# Term energies of $d^2$ and the Racah parameters $A$, $B$, $C$

Two electrons can occupy the ten spin orbitals of a d shell in $\binom{10}{2}=45$ ways. Their Coulomb repulsion splits these 45 states into five groups, called terms, whose energies are linear combinations of three radial integrals. The coefficients follow in two independent ways: from traces over Slater determinants, and from the probability distribution of the angle between the electrons.

## Premises and result

The system is a free atom or ion with two electrons in one d shell outside closed shells. Three premises define the problem.

1. The Hamiltonian is nonrelativistic and independent of spin, and there is no external field. It therefore commutes with the total orbital angular momentum $\mathbf L$ and the total spin $\mathbf S$.
2. The d orbitals are $R(r)Y_{2m}(\theta,\phi)$ with $m=-2,\dots,2$. They share one real radial function, normalised by $\int_0^\infty R^2r^2\,dr=1$. The closed shells are frozen.
3. Energies are taken to first order: the Hamiltonian is diagonalised within the 45 states.

The kinetic energy, the nuclear attraction and the direct and exchange potentials of the closed shells form a one-electron operator that is rotationally invariant and independent of spin. This operator shifts all 45 states equally, and the shifted level is our zero of energy. What remains is the repulsion $V=e^2/(4\pi\varepsilon_0r_{12})$ of the two d electrons, in SI units.

Angular momenta are in units of $\hbar$, and spherical harmonics carry Condon–Shortley phases. A term is written $^{2S+1}L$, with the letters S, P, D, F, G for $L=0,1,2,3,4$. Its $(2S+1)(2L+1)$ states, labelled by the projections $M_L$ and $M_S$, have one energy because the ladder operators of $\mathbf L$ and $\mathbf S$ commute with $V$.

Let $u$ be the cosine of the angle between the two position vectors, and let $r_<$ and $r_>$ be the smaller and the larger radius. The Legendre expansion reads

$$\frac1{r_{12}}=\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}P_k(u).$$

Every state has the radial factor $R(r_1)R(r_2)$, so the radii can be integrated out at once. This leaves an operator on the angles,

$$\bar V(u)=\sum_kF^kP_k(u),\tag{1}$$

whose coefficients are the Slater integrals

$$F^k=\frac{e^2}{4\pi\varepsilon_0}\iint\frac{r_<^k}{r_>^{k+1}}R(r_1)^2R(r_2)^2\,r_1^2r_2^2\,dr_1\,dr_2.\tag{2}$$

The superscript on $F^k$ is a label, not a power. Subscripts denote the scaled integrals $F_0=F^0$, $F_2=F^2/49$ and $F_4=F^4/441$. The result to be derived is

$$\begin{aligned}
E({}^3F)&=F_0-8F_2-9F_4,\\
E({}^3P)&=F_0+7F_2-84F_4,\\
E({}^1G)&=F_0+4F_2+F_4,\\
E({}^1D)&=F_0-3F_2+36F_4,\\
E({}^1S)&=F_0+14F_2+126F_4.
\end{aligned}\tag{3}$$

## Derivation 1: determinants and the diagonal sum rule

The trace of a Hermitian matrix equals the sum of its eigenvalues. Applied to blocks of the matrix of $V$, this theorem gives sums of term energies from diagonal elements.

### Step 1: sort the determinants

Write $(m^+,m'^-)$ for the normalised Slater determinant with a spin-up electron in orbital $m$ and a spin-down electron in orbital $m'$, and likewise for other spins. Each determinant has a definite $M_L=m+m'$ and a definite $M_S$. Since $V$ conserves both, its matrix falls into blocks labelled $(M_L,M_S)$. The blocks with non-negative projections contain these determinants:

| $M_L$ | $M_S=0$ | $M_S=1$ |
|---|---|---|
| 4 | $(2^+,2^-)$ | none |
| 3 | $(2^+,1^-)$, $(1^+,2^-)$ | $(2^+,1^+)$ |
| 2 | $(2^+,0^-)$, $(0^+,2^-)$, $(1^+,1^-)$ | $(2^+,0^+)$ |
| 1 | $(2^+,-1^-)$, $(-1^+,2^-)$, $(1^+,0^-)$, $(0^+,1^-)$ | $(2^+,-1^+)$, $(1^+,0^+)$ |
| 0 | $(2^+,-2^-)$, $(-2^+,2^-)$, $(1^+,-1^-)$, $(-1^+,1^-)$, $(0^+,0^-)$ | $(2^+,-2^+)$, $(1^+,-1^+)$ |

A term supplies one state to every block with $|M_L|\le L$ and $|M_S|\le S$. Going down a column, each increase in the number of determinants therefore signals a new term.

The counts for $M_S=1$ are 0, 1, 1, 2, 2. They rise at $M_L=3$ and $M_L=1$, so the triplets are $^3F$ and $^3P$. Subtracting these counts from those for $M_S=0$ leaves 1, 1, 2, 2, 3, so the singlets are $^1G$, $^1D$ and $^1S$. The five terms hold $21+9+9+5+1=45$ states, as required.

### Step 2: express the diagonal elements

For orthonormal spin orbitals, the Slater–Condon rule gives the diagonal element of a determinant as $J-K$ for parallel spins and $J$ for opposite spins. The direct and exchange integrals are

$$J(m,m')=\langle m\,m'|\bar V|m\,m'\rangle,\qquad K(m,m')=\langle m\,m'|\bar V|m'\,m\rangle,$$

where the first label in each bra or ket belongs to electron 1. The addition theorem,

$$P_k(u)=\frac{4\pi}{2k+1}\sum_{\mu=-k}^{k}Y_{k\mu}(\Omega_1)\,Y_{k\mu}^*(\Omega_2),$$

splits each integral into products of one-electron integrals. The azimuthal integration selects one value of $\mu$, which leaves the real Gaunt coefficients

$$c^k(m,m')=\sqrt{\frac{4\pi}{2k+1}}\int Y_{2m}^*\,Y_{k,m-m'}\,Y_{2m'}\,d\Omega.$$

In $J$ each electron keeps its orbital, so $\mu=0$. In $K$ the integral for electron 2 is the complex conjugate of that for electron 1. Hence

$$J=\sum_kc^k(m,m)\,c^k(m',m')\,F^k,\qquad K=\sum_k\left[c^k(m,m')\right]^2F^k.\tag{4}$$

### Step 3: evaluate the angular integrals

Parity removes odd $k$, and the triangle rule removes $k>4$. Orthonormality gives $c^0(m,m')=\delta_{mm'}$. The coefficients for $k=2$ and $k=4$ are integrals of polynomials in $z=\cos\theta$. For example, $|Y_{22}|^2=15(1-z^2)^2/(32\pi)$ gives

$$c^2(2,2)=\frac{15}{16}\int_{-1}^1(1-z^2)^2\,\frac{3z^2-1}{2}\,dz=-\frac27.$$

In terms of Wigner 3j symbols, Gaunt's formula gives all of them:

$$c^k(m,m')=5(-1)^m\begin{pmatrix}2&k&2\\0&0&0\end{pmatrix}\begin{pmatrix}2&k&2\\-m&m-m'&m'\end{pmatrix}.$$

The table lists the coefficients and the integrals that follow from (4), with the symmetry $c^k(-m,-m')=c^k(m,m')$ supplying the negative diagonal cases. Exchange entries for $m=m'$ are not needed, because two electrons in one orbital have opposite spins.

| $m,m'$ | $7c^2$ | $21c^4$ | $J$ | $K$ |
|---|---|---|---|---|
| $2,2$ | $-2$ | $1$ | $F_0+4F_2+F_4$ | – |
| $1,1$ | $1$ | $-4$ | $F_0+F_2+16F_4$ | – |
| $0,0$ | $2$ | $6$ | $F_0+4F_2+36F_4$ | – |
| $2,1$ | $\sqrt6$ | $-\sqrt5$ | $F_0-2F_2-4F_4$ | $6F_2+5F_4$ |
| $2,0$ | $-2$ | $\sqrt{15}$ | $F_0-4F_2+6F_4$ | $4F_2+15F_4$ |
| $2,-1$ | $0$ | $-\sqrt{35}$ | $F_0-2F_2-4F_4$ | $35F_4$ |
| $2,-2$ | $0$ | $\sqrt{70}$ | $F_0+4F_2+F_4$ | $70F_4$ |
| $1,0$ | $1$ | $\sqrt{30}$ | $F_0+2F_2-24F_4$ | $F_2+30F_4$ |
| $1,-1$ | $-\sqrt6$ | $-\sqrt{40}$ | $F_0+F_2+16F_4$ | $6F_2+40F_4$ |

Each product in (4) has the denominator $7^2=49$ or $21^2=441$, which the definitions of $F_2$ and $F_4$ absorb.

### Step 4: take the traces

The blocks $(4,0)$ and $(3,1)$ hold one determinant each, so their diagonal elements are eigenvalues:

$$E({}^1G)=J(2,2)=F_0+4F_2+F_4,$$

$$E({}^3F)=J(2,1)-K(2,1)=F_0-8F_2-9F_4.$$

The block $(1,1)$ contains both triplets. Its trace is

$$\begin{aligned}E({}^3F)+E({}^3P)&=J(2,-1)-K(2,-1)+J(1,0)-K(1,0)\\&=2F_0-F_2-93F_4.\end{aligned}$$

Subtracting $E({}^3F)$ gives $E({}^3P)=F_0+7F_2-84F_4$.

The block $(2,0)$ contains the three terms with $L\ge2$:

$$E({}^1G)+E({}^3F)+E({}^1D)=2J(2,0)+J(1,1)=3F_0-7F_2+28F_4.$$

Subtracting the two known energies gives $E({}^1D)=F_0-3F_2+36F_4$.

The block $(0,0)$ contains all five terms and has the trace

$$2J(2,-2)+2J(1,-1)+J(0,0)=5F_0+14F_2+70F_4.$$

The four known energies add up to $4F_0-56F_4$, so $E({}^1S)=F_0+14F_2+126F_4$. This completes (3).

The unused blocks provide checks. The block $(2,1)$ gives $J(2,0)-K(2,0)=F_0-8F_2-9F_4$, which is $E({}^3F)$ again. The block $(3,0)$ gives $2J(2,1)=2F_0-4F_2-8F_4$, which equals $E({}^1G)+E({}^3F)$.

## Derivation 2: the distribution of the angle between the electrons

By (1), the repulsion depends on the directions of the electrons through the single variable $u$. If $\rho_L(u)$ is the probability density of $u$ in an eigenstate of angular momentum $L$, the energy of that state is

$$E_L=\sum_kf_k(L)\,F^k,\qquad f_k(L)=\int_{-1}^1\rho_L(u)P_k(u)\,du.\tag{5}$$

This route constructs the eigenstates as polynomials and computes $\rho_L$ from them.

### Step 1: construct the angular eigenfunctions

A function on the unit sphere has angular momentum 2 when it is the restriction of a homogeneous quadratic polynomial with zero Laplacian. Let $\mathbf a$ and $\mathbf b$ be vectors along the directions of the two electrons, and define

$$a_+=a_x+ia_y,\qquad b_+=b_x+ib_y,\qquad w=a_+b_z-a_zb_+.$$

Consider five polynomials, each quadratic in $\mathbf a$ and quadratic in $\mathbf b$:

$$\begin{aligned}
\Psi_4&=a_+^2b_+^2,\\
\Psi_3&=a_+b_+w,\\
\Psi_2&=3(\mathbf a\cdot\mathbf b)\,a_+b_+-|\mathbf b|^2a_+^2-|\mathbf a|^2b_+^2,\\
\Psi_1&=(\mathbf a\cdot\mathbf b)\,w,\\
\Psi_0&=3(\mathbf a\cdot\mathbf b)^2-|\mathbf a|^2|\mathbf b|^2.
\end{aligned}$$

As functions of $\mathbf a$, the first two are combinations of $a_+^2$ and $a_+a_z$, which have zero Laplacian. For the other three,

$$\nabla_a^2\Psi_2=6b_+^2-6b_+^2=0,\qquad \nabla_a^2\Psi_1=2(b_+b_z-b_zb_+)=0,$$

$$\nabla_a^2\Psi_0=6|\mathbf b|^2-6|\mathbf b|^2=0.$$

Exchanging $\mathbf a$ and $\mathbf b$ reverses the sign of $w$ and multiplies $\Psi_L$ by $(-1)^L$, so the Laplacians in $\mathbf b$ vanish too. Each polynomial thus describes two d electrons.

A rotation about the $z$ axis by an angle $\delta$ multiplies $a_+$, $b_+$ and $w$ by $e^{i\delta}$. Every summand of $\Psi_L$ contains $L$ such factors, so $M_L=L$.

The total raising operator $L_+$ is a first-order differential operator that annihilates scalar products. It obeys $L_+a_+=0$ and $L_+a_z=-a_+$, and likewise for $\mathbf b$, which gives $L_+w=0$. By the product rule, $L_+\Psi_L=0$. A state with $M_L=L$ that cannot be raised has total angular momentum $L$.

The five multiplets contain $1+3+5+7+9=25$ functions, which exhausts the $5\times5$ products of d orbitals. Each $L$ therefore occurs once. Since $V$ conserves $L$ and $M_L$, each $\Psi_L$ is an eigenfunction within the shell, and (5) applies.

### Step 2: attach the spin

The complete wavefunction must change sign under exchange, and its radial factor is symmetric. The symmetric functions $\Psi_4$, $\Psi_2$ and $\Psi_0$ must therefore take the antisymmetric singlet spin function. The antisymmetric functions $\Psi_3$ and $\Psi_1$ must take the symmetric triplet functions. The terms are $^1G$, $^1D$, $^1S$, $^3F$ and $^3P$.

### Step 3: average over orientations at fixed angle

Now take $\mathbf a$ and $\mathbf b$ as unit vectors, so that $\mathbf a\cdot\mathbf b=u$, and put $p=a_z$ and $q=b_z$. The squared moduli of the $\Psi_L$ are built from

$$\alpha=|a_+|^2=1-p^2,\qquad\beta=|b_+|^2=1-q^2,$$

$$g=\operatorname{Re}(a_+b_+^*)=u-pq,\qquad |w|^2=p^2+q^2-2upq.$$

Let $\phi_a$ be the azimuth of $\mathbf a$ about the $z$ axis. Let $\chi$ be the azimuth of $\mathbf b$ about $\mathbf a$, measured from the plane of $\mathbf a$ and the $z$ axis. The measure of the two directions is then $dp\,d\phi_a\,du\,d\chi$, and the spherical law of cosines gives

$$q=up+\sqrt{1-u^2}\sqrt{1-p^2}\cos\chi.$$

The squared moduli do not depend on $\phi_a$. The density $\rho_L(u)$ is therefore proportional to $\langle|\Psi_L|^2\rangle$, where

$$\langle X\rangle=\frac1{4\pi}\int_{-1}^1dp\int_0^{2\pi}X\,d\chi.$$

Odd powers of $\cos\chi$ average to zero, while $\cos^2\chi$ and $\cos^4\chi$ average to $1/2$ and $3/8$. Integration over $p$ then gives

$$\langle p^2\rangle=\frac13,\qquad\langle p^4\rangle=\frac15,\qquad\langle pq\rangle=\frac u3,\qquad\langle p^3q\rangle=\frac u5,$$

$$\langle p^2q^2\rangle=\frac{1+2u^2}{15},\qquad\langle p^4q^2\rangle=\frac{1+4u^2}{35},$$

$$\langle p^3q^3\rangle=\frac{3u+2u^3}{35},\qquad\langle p^4q^4\rangle=\frac{3+24u^2+8u^4}{315}.$$

These averages are unchanged when $p$ and $q$ are interchanged, because the measure treats the electrons alike. For $L=4$ they give

$$\begin{aligned}\langle\alpha^2\beta^2\rangle&=1-4\langle p^2\rangle+2\langle p^4\rangle+4\langle p^2q^2\rangle-4\langle p^4q^2\rangle+\langle p^4q^4\rangle\\&=\frac{8(3+u^2)^2}{315}.\end{aligned}$$

The same expansion for the other four states completes the table.

| Term | $\lvert\Psi_L\rvert^2$ | Average at fixed $u$ |
|---|---|---|
| $^1G$ | $\alpha^2\beta^2$ | $8(3+u^2)^2/315$ |
| $^3F$ | $\alpha\beta\lvert w\rvert^2$ | $4(1-u^2)(5+3u^2)/105$ |
| $^1D$ | $9u^2\alpha\beta+(\alpha-\beta)^2+4g^2-6ug(\alpha+\beta)$ | $2(4-9u^2+9u^4)/15$ |
| $^3P$ | $u^2\lvert w\rvert^2$ | $2u^2(1-u^2)/3$ |
| $^1S$ | $(3u^2-1)^2$ | $(3u^2-1)^2$ |

Both triplet densities vanish at $u=1$, where the electrons lie in the same direction from the nucleus. All three singlet densities are positive there. Exchange symmetry thus ties the spin to the angular distribution, and through it to the energy, although $V$ contains no spin operator.

### Step 4: take the Legendre moments

Each density is an even quartic,

$$\rho_L(u)=N\,(n_0+n_2u^2+n_4u^4),\qquad\frac1N=2\left(n_0+\frac{n_2}3+\frac{n_4}5\right).$$

Normalisation gives $f_0=1$. Orthogonality of the Legendre polynomials makes $f_k$ vanish for odd $k$ and for $k>4$. With $P_2=(3u^2-1)/2$ and $P_4=(35u^4-30u^2+3)/8$, the remaining integrals in (5) are

$$f_2=N\left(\frac{4n_2}{15}+\frac{8n_4}{35}\right),\qquad f_4=\frac{16Nn_4}{315}.$$

| Term | $n_0,n_2,n_4$ | $N$ | $49f_2$ | $441f_4$ |
|---|---|---|---|---|
| $^3F$ | $5,-2,-3$ | $15/112$ | $-8$ | $-9$ |
| $^3P$ | $0,1,-1$ | $15/4$ | $7$ | $-84$ |
| $^1G$ | $9,6,1$ | $5/112$ | $4$ | $1$ |
| $^1D$ | $4,-9,9$ | $5/28$ | $-3$ | $36$ |
| $^1S$ | $1,-6,9$ | $5/8$ | $14$ | $126$ |

The last two columns are the coefficients of $F_2$ and $F_4$ in the energy. They reproduce (3).

The plot below shows the five normalised densities $\rho_L(u)$, which are even in $u$ and do not depend on the radial function. At $u=1$, where the electrons lie in the same direction and repel most strongly, both triplet densities vanish, while all three singlet densities are positive. The $^1S$ density is by far the largest there, and this term has the highest energy in (3).

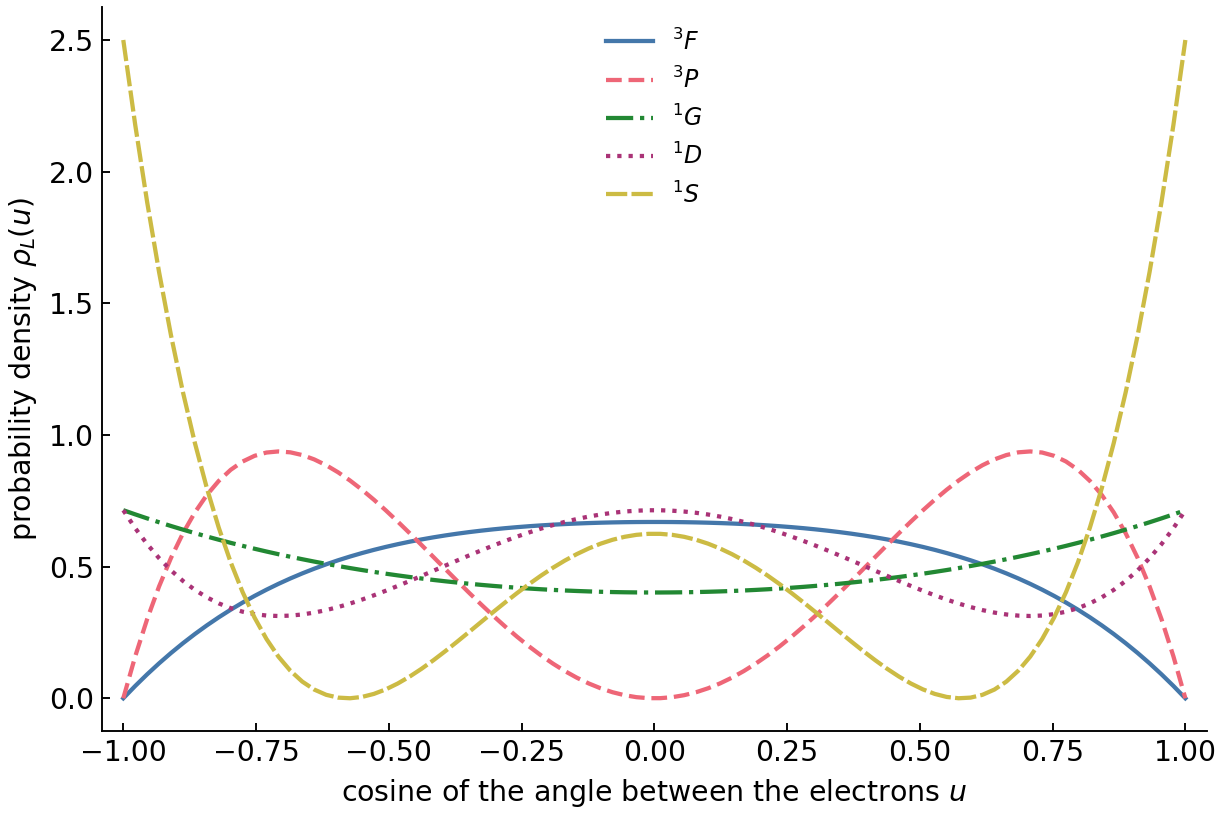

## The Racah parameters

Define

$$A=F_0-49F_4,\qquad B=F_2-5F_4,\qquad C=35F_4.$$

Substituting the inverse relations $F_0=A+7C/5$, $F_2=B+C/7$ and $F_4=C/35$ into (3) gives

$$\begin{aligned}
E({}^3F)&=A-8B,\\
E({}^3P)&=A+7B,\\
E({}^1G)&=A+4B+2C,\\
E({}^1D)&=A-3B+2C,\\
E({}^1S)&=A+14B+7C.
\end{aligned}\tag{6}$$

The parameter $A$ shifts all terms together. The parameter $B$ sets the triplet separation, $15B$, and $C$ enters the singlet energies. Since $E({}^1G)-E({}^1D)=7B$, the ratio of this singlet separation to the triplet separation is $7/15$ for any radial function.

The integrand of (2) is non-negative, and going from $k=2$ to $k=4$ multiplies it by $(r_</r_>)^2$. The ratio $t=F^4/F^2$ therefore lies between 0 and 1. It follows that $B=F^2(9-5t)/441$ and $C$ are both positive, so $^3F$ is the lowest term. The order of the others depends on

$$\frac CB=\frac{35t}{9-5t}.$$

By (6), $^1D$ lies below $^3P$ when $C/B<5$, and $^3P$ lies below $^1G$ when $C/B>3/2$. For $27/85<t<3/4$ the ascending order is thus $^3F$, $^1D$, $^3P$, $^1G$, $^1S$.

## Example: hydrogenic 3d orbitals

As a model of a free $3d^2$ metal ion in a sputtering plasma, take hydrogenic 3d orbitals with an assumed effective nuclear charge $Z$ = 5. The numbers in this section belong to that model.

With the Bohr radius $a_0$ and $x=2Zr/(3a_0)$, the radial probability is $R^2r^2\,dr=x^6e^{-x}\,dx/6!$. The two orderings of the radii contribute equally to (2). Give the outer electron the coordinate $x$ and the inner one $sx$, and use the Hartree energy $E_h=e^2/(4\pi\varepsilon_0a_0)$:

$$F^k=\frac{4ZE_h}{3\,(6!)^2}\int_0^1ds\,s^{6+k}\int_0^\infty x^{12}e^{-(1+s)x}\,dx.$$

The inner integral is $12!/(1+s)^{13}$. The substitution $v=s/(1+s)$ then leaves a polynomial integrand for $k=0,2,4$:

$$F^k=\frac43\binom{12}{6}ZE_h\int_0^{1/2}v^{6+k}(1-v)^{5-k}\,dv.$$

In units of $ZE_h$, the integrals $F^0$, $F^2$ and $F^4$ are 0.08605, 0.04542 and 0.02962. Their ratio $t=15/23$, or 0.652, is independent of $Z$ and lies in the interval found above. It gives $C/B$ = 3.98.

For the assumed charge, $A$ = 11.3 eV, $B$ = 80.4 meV and $C$ = 320 meV. The excitation energies $\Delta E$ above $^3F$ follow from (6).

| Term | States | $\Delta E$ | $\Delta E/B$ | $\Delta E$ (eV) | $\Delta E/hc$ (cm⁻¹) |
|---|---|---|---|---|---|
| $^3F$ | 21 | 0 | 0 | 0 | 0 |
| $^1D$ | 5 | $5B+2C$ | 13.0 | 1.04 | 8400 |
| $^3P$ | 9 | $15B$ | 15 | 1.21 | 9730 |
| $^1G$ | 9 | $12B+2C$ | 20.0 | 1.60 | 1.29 × 10⁴ |
| $^1S$ | 1 | $22B+7C$ | 49.8 | 4.01 | 3.23 × 10⁴ |

Every $F^k$ is proportional to $Z$, so changing the effective charge rescales all the separations by one factor.

## What each route assumes

**Both routes** rest on the three opening premises: a rotationally invariant, spin-independent Hamiltonian, one radial function with frozen closed shells, and diagonalisation within the 45 states. They share the expansion (1). Their agreement checks the angular coefficients under these premises.

**The determinant route** uses orthonormal spin orbitals for the Slater–Condon rule, and the addition theorem to reduce two-electron integrals to Gaunt coefficients. Antisymmetry is built into its basis. To compare traces of different blocks, it needs each term to have the same energy for all $M_L$ and $M_S$, which premise 1 ensures. To turn sums into individual energies, it needs each successive block to add one unknown. That holds because the counting shows that each term occurs once. The route needs no off-diagonal elements and no eigenfunctions.

**The angle-distribution route** uses the fact that the open shell holds two electrons. Each term state then factors into a spatial function and a spin function, and one angle describes the relative direction. The common radial function makes the radial factor symmetric and makes the distribution of $u$ independent of the radii. The route also needs each $L$ to occur once among the 25 orbital products, so that an expectation value is an eigenvalue. It needs no determinants, Gaunt coefficients or traces, and it supplies an eigenfunction for each term.

**Neither route** uses the form of $R(r)$ or the radial kernel in (2) to obtain the angular coefficients. Equations (3) and (6) therefore hold for any spin-independent interaction that depends on $r_1$, $r_2$ and $u$ and is symmetric in the electrons, provided the radial averages of its Legendre coefficients are finite and are taken as the $F^k$. The inequality $0<t<1$, and with it the proof that $^3F$ lies lowest, uses the Coulomb kernel. The value $t=15/23$ uses the hydrogenic radial function as well.